exp(−a r₁₂)/r₁₂ = a Σ_l (2l+1) i_l(a r_<) k_l(a r_>) P_l(cos γ)

Notes on one assumption: the screening constant a has the same value at every point of space.

**1. Beside the expansion: what the symbols mean**

Two points lie at distances r₁ ≠ r₂ from a common centre, and γ is the angle between their position vectors. r_< and r_> are the smaller and the larger distance, and a > 0. The sum runs over l = 0, 1, 2, … The radial functions are the modified spherical Bessel functions in the normalisation

i_l(x) = √(π/(2x)) I_{l+1/2}(x),  k_l(x) = √(2/(πx)) K_{l+1/2}(x),

so that i_0(x) = sinh(x)/x and k_0(x) = exp(−x)/x. With this choice

i_l(x) k_l′(x) − i_l′(x) k_l(x) = −1/x².

A factor π/2 in the definition of k_l would have to be compensated in front of the sum.

**2. Beside "the kernel is a Green's function": the physical premise**

The left-hand side is the solution of

(∇² − a²) G(r, r′) = −4π δ(r − r′)

that vanishes at infinity. Read as electrostatics, the term a²G says that a potential φ induces the charge density −a²φ/(4π) at the same point, in units where a unit charge has the potential 1/r. A constant a therefore puts screening charge everywhere, including the interior of the atom whose electrons are being screened.

For a unit point charge at the centre, the magnitude of the induced charge within a radius R is

∫₀^R a² [exp(−as)/s] s² ds = 1 − (1 + aR) exp(−aR).

It tends to 1 as R → ∞, so the screening is complete. The part inside R is what comes into question when R encloses an atomic shell.

**3. Beside "expand in P_l": this step survives**

Replace a² by a function κ²(r) of the distance from the centre. The equation is still invariant under rotations about that centre, so G depends on r, r′ and γ and can be written

G = Σ_l (2l+1) g_l(r, r′) P_l(cos γ).

The delta function has the expansion

δ(r − r′) = [δ(r − r′)/r²] Σ_l [(2l+1)/(4π)] P_l(cos γ),

where the delta on the right is one-dimensional. Comparing coefficients gives

d/dr (r² dg_l/dr) − [l(l+1) + κ²(r) r²] g_l = −δ(r − r′).

The sum over l, the weight 2l+1 and the Legendre polynomials have not used a constant a.

**4. Beside "the radial solutions are i_l and k_l": here the assumption enters**

Away from r = r′, put κ = a and x = ar. The constant a drops out of the equation, which becomes the modified spherical Bessel equation in x. This rescaling needs one a for all r. The solution regular at the centre is i_l(ar), and the one that decays is k_l(ar). Continuity at r = r′ gives

g_l⁰(r, r′) = C i_l(a r_<) k_l(a r_>).

Integrating the radial equation across r = r′ shows that dg_l/dr must jump by −1/r′². The jump of the product is C a (i_l k_l′ − i_l′ k_l) at x = ar′, which is −C/(a r′²). Hence C = a, and the expansion follows.

If κ varies with r, the two functions and their Wronskian change. The assumption thus sits entirely in the radial factor g_l⁰.

**5. Beside "let a depend on r": an integral equation for the true kernel**

Write κ²(r) = a² − w(r), with w bounded and zero beyond some finite radius. Positive w means that screening has been removed. Let

D f = d/ds (s² df/ds) − [l(l+1) + a²s²] f.

Then, as functions of s,

D g_l⁰(s, r) = −δ(s − r),
D g_l(s, r′) = −δ(s − r′) − w(s) s² g_l(s, r′).

Multiply the second line by g_l⁰(s, r), the first by g_l(s, r′), subtract and integrate over s. The left side is the boundary value of s²(g_l⁰ g_l′ − g_l g_l⁰′), where the prime on a function denotes d/ds. It vanishes at the centre because both functions are regular there. It vanishes at large s because both are multiples of k_l(as) there. What remains is

g_l(r, r′) = g_l⁰(r, r′) + ∫₀^∞ g_l⁰(r, s) w(s) g_l(s, r′) s² ds.

Replacing g_l by g_l⁰ under the integral gives the first correction:

δg_l(r, r′) = ∫₀^∞ g_l⁰(r, s) w(s) g_l⁰(s, r′) s² ds.

Its sign is as it should be: less screening gives a stronger interaction.

**6. Beside "apply −d/da": the displaced exponential is a correction of this kind**

Take w equal to a small constant η over all space. Both kernels decay exponentially, so the boundary term again vanishes. The exact effect is to replace a by √(a² − η), which to first order changes g_l⁰ by −(η/(2a)) ∂g_l⁰/∂a. Comparison with note 5 gives

∫₀^∞ g_l⁰(r, s) g_l⁰(s, r′) s² ds = −(1/(2a)) ∂g_l⁰(r, r′)/∂a.

Multiply by (2l+1)P_l and sum. Since −∂/∂a [exp(−a r₁₂)/r₁₂] = exp(−a r₁₂), the right side sums to exp(−a r₁₂)/(2a). Carrying out the derivative on a i_l k_l gives the Barnett–Coulson expansion

exp(−a r₁₂) = −Σ_l (2l+1) P_l(cos γ) [ i_l k_l + a r_< i_l′ k_l + a r_> i_l k_l′ ],

with i_l and i_l′ taken at a r_<, and k_l and k_l′ at a r_>.

This step uses the constancy of a a second time. If κ equals a outside a sphere and zero inside it, −∂G/∂a is 2a/(4π) times the integral of G G over the outside region alone, and the whole-space identity no longer applies.

**7. Beside "put a = −ik": what carries over**

For k > 0 and outgoing waves, g_l⁰ becomes ik j_l(k r_<) h_l⁽¹⁾(k r_>), the radial factor of exp(ik r₁₂)/r₁₂. The integral equation of note 5 keeps its form, with k² replaced by k² + w(r). The boundary term still vanishes, because both kernels are multiples of h_l⁽¹⁾ beyond the range of w. The sign argument of the next note does not carry over, since g_l⁰ is then complex.

**8. Beside "first correction": it is a lower bound**

Return to real a and let 0 ≤ w ≤ a², so that κ² ≥ 0. The solution f regular at the centre starts as a positive multiple of r^l. The radial equation makes r²f′ increase as long as f is positive, so f stays positive. The decaying solution h is positive with h′ < 0 at large r. Going inward, r²h′ becomes more negative, so h grows and also stays positive. The kernel is

g_l = f(r_<) h(r_>)/[r²(f′h − f h′)],

whose denominator is a positive constant. Hence g_l > 0.

The integral equation then gives g_l ≥ g_l⁰. Inserting this inequality under the same integral gives

g_l − g_l⁰ ≥ δg_l.

The first correction cannot overstate the full change, and no convergence of a series had to be assumed.

**9. Beside "no screening charge inside the atom": the sphere**

Let κ = 0 for r < R and κ = a for r > R. Then w = a² inside the sphere and zero outside, and

δg_l(r, r′) = a² ∫₀^R g_l⁰(r, s) g_l⁰(s, r′) s² ds.

For l = 0 and both points moved to the centre, g_0⁰(0, s) = exp(−as)/s, and the first correction is

δg_0 = (a/2)[1 − exp(−2aR)].

The full change is available for comparison. With u = r g_0, the equation inside the sphere is u″ = 0 away from the source. The regular and the decaying solution are

r < R: u₁ = r,  u₂ = 1 + a(R − r);
r > R: u₁ = R cosh[a(r − R)] + sinh[a(r − R)]/a,  u₂ = exp[−a(r − R)].

Values and slopes match at R, and u₁′u₂ − u₁u₂′ = 1 + aR. Therefore

g_0(r, r′) = u₁(r_<) u₂(r_>)/[(1 + aR) r r′],

which is 1/r_> − a/(1 + aR) when both points are inside. The uniform kernel tends to 1/r_> − a near the centre. The full change there is thus

a − a/(1 + aR) = a²R/(1 + aR).

Expanded in aR, the first correction and the full change, both divided by a, agree through (aR)². Their difference starts with −(aR)³/3.

The plot below shows both changes, divided by a, as functions of aR for l = 0 and both points at the centre. The curves run together at small aR and then separate: the first correction levels off towards 1/2, while the full change keeps rising. At aR = 1 the first correction supplies 86.5 percent of the full change.

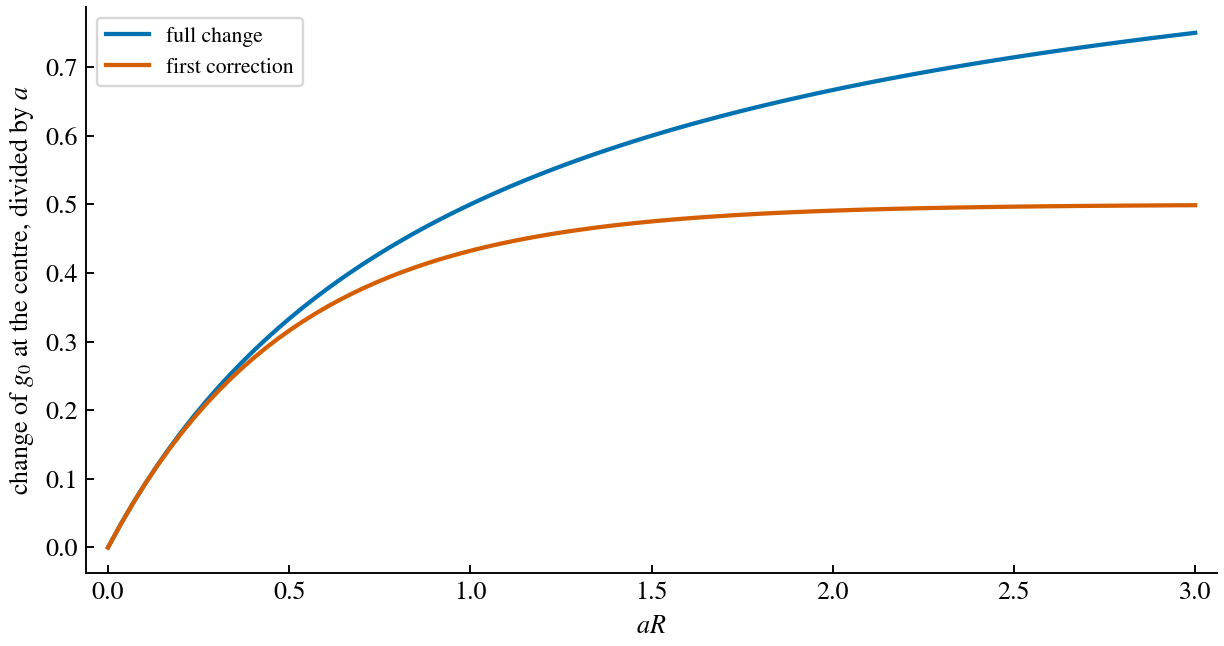

**10. Beside "screened Slater integral": where the factor 2k+1 goes**

Let P(r) be the normalised radial function of the shell, ∫₀^∞ P² dr = 1. From here on k labels the multipole. Define

F^k = (e²/(4πε₀)) (2k+1) ∫∫ P²(r) g_k(r, r′) P²(r′) dr dr′.

For a → 0, (2k+1) g_k⁰ tends to r_<^k/r_>^{k+1}, and the unscreened Slater integral is recovered. A d shell needs k = 0, 2 and 4.

Inserting the sphere correction looks like a triple integral, but the two orbital integrals factorise. With

v_k(s) = ∫₀^∞ g_k⁰(s, r) P²(r) dr,

the first correction is

δF^k = (e²/(4πε₀)) (2k+1) a² ∫₀^R v_k(s)² s² ds.

For k = 0 there is an upper limit that needs no orbital. Extend the integral to infinity and use note 6: the result is a/2 times the average of exp(−a r₁₂) over the two spherical charge clouds. That average is at most 1, so

δF⁰ ≤ (e²/(4πε₀)) a/2.

**11. Beside "Ni 3d in NiO": the model and its inputs**

The cubic lattice constant of NiO is 4.171 Å (compiled value, Peitao Liu 2019). In the rock-salt structure the Ni–O distance is half of this. The sphere is assumed to end midway between Ni and O, at R = 1.04 Å.

The 3d radial function is modelled by a single Slater function, P(r) ∝ r³ exp(−ζr), with an assumed exponent ζ = 5.5 Å⁻¹. Normalised, P² = (2ζ)⁷ r⁶ exp(−2ζr)/6!. The fraction of this charge inside R is 93.9 percent.

The screening length 1/a is assumed to be 2 Å, which makes aR = 0.521. For a point charge at the nucleus, the uniform kernel then places 9.68 percent of the screening charge inside the sphere. The results below belong to this model of the Ni site.

**12. Beside the numbers: the size of the correction**

All energies are in eV. "Uniform" is F^k with one a everywhere, and "correction" is δF^k from note 10.

k = 0: uniform 14.6, correction 1.03, or 7.06 percent.
k = 2: uniform 10.6, correction 0.113, or 1.06 percent.
k = 4: uniform 7.01, correction 0.0273, or 0.390 percent.

The orbital-free limit for the first correction to F⁰ is 3.60 eV, and the computed value lies below it.

The two-solution kernel of note 9 gives the full F⁰ of the sphere model, including the 3d charge outside R. It is 15.7 eV, a full change of 1.11 eV. The first correction supplies 92.7 percent of that change and lies below it, as note 8 requires.

**13. Beside "a correction to F⁰ of this size": compare it with the screening itself**

Without screening, the same orbital has F⁰ = 20.4 eV. Uniform screening lowers this by 5.84 eV. Clearing the sphere gives back, to first order in w, 17.6 percent of the lowering.

The powers of a explain the relation between the two. Expanding exp(−a r₁₂)/r₁₂ = 1/r₁₂ − a + … shows that the lowering of F⁰ starts as a e²/(4πε₀). At fixed R, v_k tends for small a to y_k/(2k+1), where

y_k(s) = ∫₀^∞ [r_<^k/r_>^{k+1}] P²(r) dr,

with r_< and r_> now the smaller and larger of r and s. Therefore

δF^k → (e²/(4πε₀)) [a²/(2k+1)] ∫₀^R y_k(s)² s² ds.

The correction starts with a², one power higher than the lowering of F⁰. The share given back is proportional to a in this limit.

**14. Beside "U and J": the assumption acts mainly on U**

Take U = F⁰ and J = (F² + F⁴)/14 as the definitions for the d shell. The uniform kernel gives J = 1.26 eV, and the first correction adds 0.0100 eV, or 0.793 percent. The correction to U is more than fifty times the correction to J, and it is also the larger of the two in relative terms.

The formula of note 13 contains one reason: the factor 1/(2k+1) weakens the higher multipoles. In this model, then, a constant a inside the Ni sphere changes J by little, while U has to be corrected upward by at least 1.03 eV.